# Bounds on the surface cuprous concentration during copper plating and dissolution

**Result.** Copper is deposited and dissolved in two one-electron steps,

$$\mathrm{Cu^{2+}+e^-\rightleftharpoons Cu^+}\quad(\text{step 1}),\qquad \mathrm{Cu^++e^-\rightleftharpoons Cu}\quad(\text{step 2}),$$

with exchange current densities $i_1$ and $i_2$. If both steps have the same symmetry factor and no $\mathrm{Cu^+}$ is lost to the solution, the steady surface concentration of $\mathrm{Cu^+}$, divided by its equilibrium value, is

$$x=\frac{c_{\mathrm I}}{c_{\mathrm{eq}}}=\frac{i_1+i_2e^{f}}{i_2+i_1e^{f}},\qquad f=\frac{F\eta}{RT}.$$

For $i_2>i_1$ and every finite $\eta$,

$$\frac{i_1}{i_2}<x<\frac{i_2}{i_1}.$$

The lower bound is the limit of strong deposition, the upper bound that of strong dissolution.

**Conventions and premises.**

- $E$ is the electrode potential, $E_{\mathrm{eq}}$ its equilibrium value and $\eta=E-E_{\mathrm{eq}}$. Anodic current is positive, so deposition has $\eta<0$.
- $c_{\mathrm I}$ and $c_{\mathrm{II}}$ are the concentrations of $\mathrm{Cu^+}$ and $\mathrm{Cu^{2+}}$ at the surface. $c_{\mathrm{II}}$ is held at its bulk value.
- Activities are concentrations divided by $c^\circ=1$ mol/L, and the metal has unit activity.
- $j_1$ and $j_2$ are the net anodic current densities of the two steps. Each counts one electron per event, and the measured current density is $i=j_1+j_2$.
- The symmetry factor $\beta$, with $0<\beta<1$, is the fraction of $f$ that enters the cathodic exponent. It is common to both steps except in Problem 7.
- Rate constants do not depend on $\eta$ other than through these exponents.

## Problem 1. The reference concentration

Let $E_1^\circ$ and $E_2^\circ$ be the standard potentials of steps 1 and 2, and $\Delta=E_2^\circ-E_1^\circ$. Show that copper in equilibrium with $\mathrm{Cu^{2+}}$ has

$$c_{\mathrm{eq}}=\sqrt{c_{\mathrm{II}}\,c^\circ}\;\exp\!\left(-\frac{F\Delta}{2RT}\right).$$

**Solution.** At equilibrium both steps obey the Nernst equation at one and the same potential:

$$E_{\mathrm{eq}}=E_1^\circ+\frac{RT}{F}\ln\frac{c_{\mathrm{II}}}{c_{\mathrm{eq}}}=E_2^\circ+\frac{RT}{F}\ln\frac{c_{\mathrm{eq}}}{c^\circ}.$$

Subtracting the two forms gives

$$\ln\frac{c_{\mathrm{II}}\,c^\circ}{c_{\mathrm{eq}}^2}=\frac{F\Delta}{RT}.$$

Solving for $c_{\mathrm{eq}}$ gives the statement. The equilibrium concentration of $\mathrm{Cu^+}$ grows as the square root of $c_{\mathrm{II}}$, because one $\mathrm{Cu^{2+}}$ and one metal atom form two $\mathrm{Cu^+}$.

## Problem 2. Rate laws referred to equilibrium

Show that the two steps obey

$$j_1=i_1\left[x\,e^{(1-\beta)f}-e^{-\beta f}\right],\qquad j_2=i_2\left[e^{(1-\beta)f}-x\,e^{-\beta f}\right].$$

**Solution.** Write $\varphi=FE/RT$. With anodic and cathodic rate constants $k_a$ and $k_c$, step 1 has

$$j_1=F\left[k_a c_{\mathrm I}e^{(1-\beta)\varphi}-k_c c_{\mathrm{II}}e^{-\beta\varphi}\right].$$

At equilibrium $c_{\mathrm I}=c_{\mathrm{eq}}$ and the two terms are equal, so

$$e^{\varphi_{\mathrm{eq}}}=\frac{k_c c_{\mathrm{II}}}{k_a c_{\mathrm{eq}}}.$$

Their common value is the exchange current density,

$$i_1=F\,(k_a c_{\mathrm{eq}})^{\beta}(k_c c_{\mathrm{II}})^{1-\beta}.$$

Now put $\varphi=\varphi_{\mathrm{eq}}+f$ and $c_{\mathrm I}=x\,c_{\mathrm{eq}}$. The anodic term becomes $i_1x\,e^{(1-\beta)f}$ and the cathodic term $i_1e^{-\beta f}$.

In step 2 the anodic reactant is the metal, at unit activity, and the cathodic reactant is $\mathrm{Cu^+}$. The same normalisation therefore puts $x$ in the cathodic term. The ion $\mathrm{Cu^+}$ is consumed by the anodic direction of step 1 and by the cathodic direction of step 2, which is why $x$ stands in different places.

## Problem 3. The steady surface ratio

Show that without loss to the solution

$$x=\frac{i_1+i_2e^{f}}{i_2+i_1e^{f}},$$

whatever the common value of $\beta$.

**Solution.** The anodic direction of step 2 produces $\mathrm{Cu^+}$ at the net rate $j_2/F$ per area, and the anodic direction of step 1 consumes it at the net rate $j_1/F$. In the steady state without loss, $j_1=j_2$. With the abbreviations

$$a=e^{(1-\beta)f},\qquad b=e^{-\beta f},\qquad \frac ab=e^{f},$$

this balance reads

$$i_1(xa-b)=i_2(a-xb).$$

Collecting the terms in $x$,

$$x=\frac{i_2a+i_1b}{i_1a+i_2b}.$$

Division of numerator and denominator by $b$ leaves the ratio $a/b=e^f$ as the sole trace of the exponents, so $\beta$ drops out.

## Problem 4. Monotonicity, bounds and symmetry

For $i_2>i_1$ show that $x$ increases with $\eta$, that it stays strictly between $i_1/i_2$ and $i_2/i_1$, and that $x(-f)=1/x(f)$.

**Solution.** Differentiation gives

$$\frac{dx}{df}=\frac{(i_2^2-i_1^2)\,e^{f}}{(i_2+i_1e^{f})^2}>0.$$

The distances from the two bounds are

$$x-\frac{i_1}{i_2}=\frac{(i_2^2-i_1^2)\,e^{f}}{i_2\,(i_2+i_1e^{f})},\qquad \frac{i_2}{i_1}-x=\frac{i_2^2-i_1^2}{i_1\,(i_2+i_1e^{f})}.$$

Both are positive at every finite $f$. The first tends to zero as $f\to-\infty$ and the second as $f\to+\infty$, so no tighter bounds hold for all $f$.

Replacing $f$ by $-f$ and multiplying numerator and denominator by $e^f$ exchanges the two, which proves $x(-f)=1/x(f)$. Depletion under deposition and enrichment under dissolution at the opposite overpotential are therefore reciprocal.

At $f=0$ the ratio is $x=1$ and the slope is

$$\left.\frac{dx}{df}\right|_{0}=\frac{i_2-i_1}{i_2+i_1}.$$

If $i_1=i_2$, then $x=1$ at every overpotential. If $i_2<i_1$, the derivative is negative and the two bounds change places.

## Problem 5. Current density and open circuit

Show that the measured current density is

$$i=\frac{2i_1i_2\,(a^2-b^2)}{i_1a+i_2b}.$$

Show further that open circuit implies $\eta=0$ and $x=1$, and explain the two bounds by the rates of the steps.

**Solution.** Inserting the steady ratio into $j_1$,

$$j_1=i_1\,\frac{a(i_2a+i_1b)-b(i_1a+i_2b)}{i_1a+i_2b}=\frac{i_1i_2(a^2-b^2)}{i_1a+i_2b}.$$

Since $j_2=j_1$, the sum is twice this value. The denominator is positive, so $i=0$ requires $a=b$. Because $a/b=e^f$, this means $f=0$, and Problem 3 then gives $x=1$. Under the stated premises the open-circuit state is thus the equilibrium state of Problem 1.

Factoring out the dominant exponential gives two equivalent forms:

$$i=-2i_1e^{-\beta f}\,\frac{1-e^{2f}}{1+(i_1/i_2)e^{f}},\qquad i=2i_2e^{(1-\beta)f}\,\frac{1-e^{-2f}}{1+(i_2/i_1)e^{-f}}.$$

In the limit of strong deposition $i\to-2i_1e^{-\beta f}$, and in the limit of strong dissolution $i\to2i_2e^{(1-\beta)f}$, both in the sense that the ratio of the two sides tends to 1.

The bounds follow from the same picture. In strong deposition the anodic terms vanish relative to the cathodic ones. The supply $i_1b$ of $\mathrm{Cu^+}$ by step 1 must equal its consumption $i_2xb$ by step 2, so $x\to i_1/i_2$. In strong dissolution the supply $i_2a$ by step 2 must equal the consumption $i_1xa$ by step 1, so $x\to i_2/i_1$. Supply and consumption grow by the same factor as the potential moves on, and the concentration levels off.

## Problem 6. The overpotential needed to approach a bound

Let $r=i_2/i_1>1$ and $0<\delta<r-1$. Find the overpotential at which $x$ exceeds its lower bound by the fraction $\delta$, that is, $x=(1+\delta)/r$.

**Solution.** From the first distance in Problem 4,

$$rx-1=\frac{(r^2-1)\,e^{f}}{r+e^{f}}.$$

Setting this equal to $\delta$ and solving for $e^f$ gives

$$e^{f_\delta}=\frac{\delta r}{r^2-1-\delta},\qquad \eta_\delta=-\frac{RT}{F}\ln\frac{r^2-1-\delta}{\delta r}.$$

The condition $\delta<r-1$ makes $x<1$, so $\eta_\delta$ is negative by the monotonicity of $x$. By the reciprocal symmetry, the overpotential $-\eta_\delta$ gives $x=r/(1+\delta)$, which is the corresponding approach to the upper bound.

## Problem 7. What the two premises do

(a) Give steps 1 and 2 different symmetry factors $\beta_1\neq\beta_2$, both between 0 and 1, and show that the bounds fail.

(b) Restore the common $\beta$. Let $\mathrm{Cu^+}$ pass between the surface and a solution that itself contains $c_{\mathrm{eq}}$, with the outward flux $k(c_{\mathrm I}-c_{\mathrm{eq}})$ and $k>0$. Show that the bounds survive.

**Solution.** (a) The balance $j_1=j_2$ now gives

$$x=\frac{i_2e^{(1-\beta_2)f}+i_1e^{-\beta_1f}}{i_1e^{(1-\beta_1)f}+i_2e^{-\beta_2f}}.$$

Keeping the dominant terms,

$$x\to\frac{i_1}{i_2}\,e^{(\beta_2-\beta_1)f}\ \ (f\to-\infty),\qquad x\to\frac{i_2}{i_1}\,e^{(\beta_1-\beta_2)f}\ \ (f\to+\infty),$$

again in the sense of ratios tending to 1. For $\beta_2>\beta_1$ both expressions tend to zero, and $x$ falls below $i_1/i_2$. For $\beta_2<\beta_1$ both grow without limit, and $x$ rises above $i_2/i_1$. Equal symmetry factors are therefore needed for the bounds to hold at all overpotentials.

(b) Net production now equals outward flux. With $\lambda=Fkc_{\mathrm{eq}}$,

$$j_2-j_1=\lambda(x-1),\qquad x=\frac{i_2a+i_1b+\lambda}{i_1a+i_2b+\lambda}.$$

Adding the same positive $\lambda$ to numerator and denominator moves the ratio towards 1 without reaching or crossing it, unless it is 1 already. For $i_2>i_1$ the number 1 lies between the two bounds. The new $x$ therefore lies between them too, and exchange with an equilibrated solution weakens both depletion and enrichment.

## Problem 8. Copper in equilibrium with a Cu(II) solution

A copper electrode rests at open circuit at 298 K in equilibrium with $c_{\mathrm{II}}=$ 0.5 mol/L. Treat it as a model electrode with these assumed parameters:

- difference of standard potentials $\Delta=$ 0.37 V;
- exchange current densities at this composition $i_1=$ 1 mA/cm² and $i_2=$ 20 mA/cm²;
- common symmetry factor $\beta=$ 0.5.

Find the surface concentration of $\mathrm{Cu^+}$ at open circuit and its bounds when the electrode is then driven into deposition or dissolution. Find also the overpotential that brings it within the fraction $\delta=$ 0.1 of the lower bound.

**Solution.** At open circuit $x=1$ by Problem 5, and Problem 1 gives

$c_{\mathrm I}=c_{\mathrm{eq}}=$ 0.526 mmol/L.

The ratio of exchange current densities is $r=$ 20. Since $i_2>i_1$, the bounds of Problem 4 apply:

- strong deposition: $c_{\mathrm I}\to c_{\mathrm{eq}}/r=$ 0.0263 mmol/L;
- strong dissolution: $c_{\mathrm I}\to r\,c_{\mathrm{eq}}=$ 10.5 mmol/L.

The upper bound is $r^2=$ 400 times the lower one. Around open circuit, the slope in Problem 4 gives $dx/d\eta=$ 35.2 V⁻¹.

The formulas of Problems 3 and 5 give the states between the bounds:

| $\eta$ (V) | $x$ | $c_{\mathrm I}$ (mmol/L) | $i$ (mA/cm²) |
|---|---|---|---|
| −0.15 | 0.0529 | 0.0278 | −37.1 |
| −0.05 | 0.191 | 0.101 | −5.15 |
| 0 | 1 | 0.526 | 0 |
| +0.05 | 5.23 | 2.75 | 26.9 |
| +0.15 | 18.9 | 9.94 | 701 |

The values of $x$ at opposite overpotentials are reciprocal, as Problem 4 requires. The currents are not equal and opposite, since strong deposition is governed by $i_1$ and strong dissolution by $i_2$.

Problem 4, with its bounds and reciprocal symmetry, is illustrated by the plot of $x$ on a logarithmic scale against $\eta$, for $i_1=$ 1 mA/cm², $i_2=$ 20 mA/cm² and a temperature of 298 K. The curve rises through $x=1$ at $\eta=0$ and levels off towards $i_1/i_2$ in deposition and towards $i_2/i_1$ in dissolution. Its two halves are symmetric about the equilibrium point, because $x(-f)=1/x(f)$.

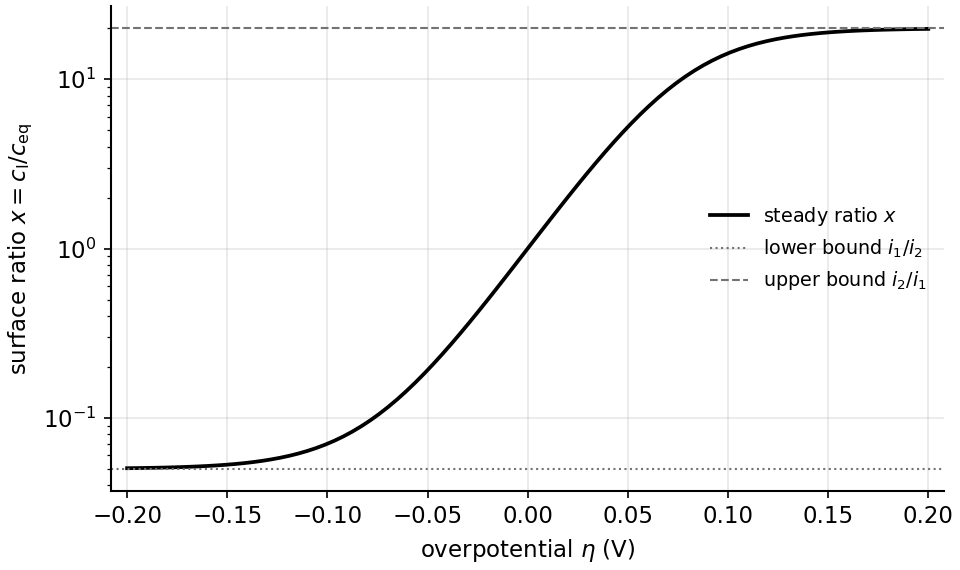

Problem 6 places the approach to the lower bound at

$\eta_\delta=$ −0.136 V,

where the current density is −28.2 mA/cm². At $\eta=$ −0.15 V the electrode is already closer to the bound than the fraction $\delta$. Stronger deposition can then lower the surface concentration of $\mathrm{Cu^+}$ by less than this fraction of the bound, although the deposition current continues to grow.

These concentrations and currents belong to the model electrode. For another pair of exchange current densities with $i_2>i_1$, the open-circuit value $c_{\mathrm{eq}}$ is unchanged, and the bounds are again obtained by dividing and multiplying it by $i_2/i_1$.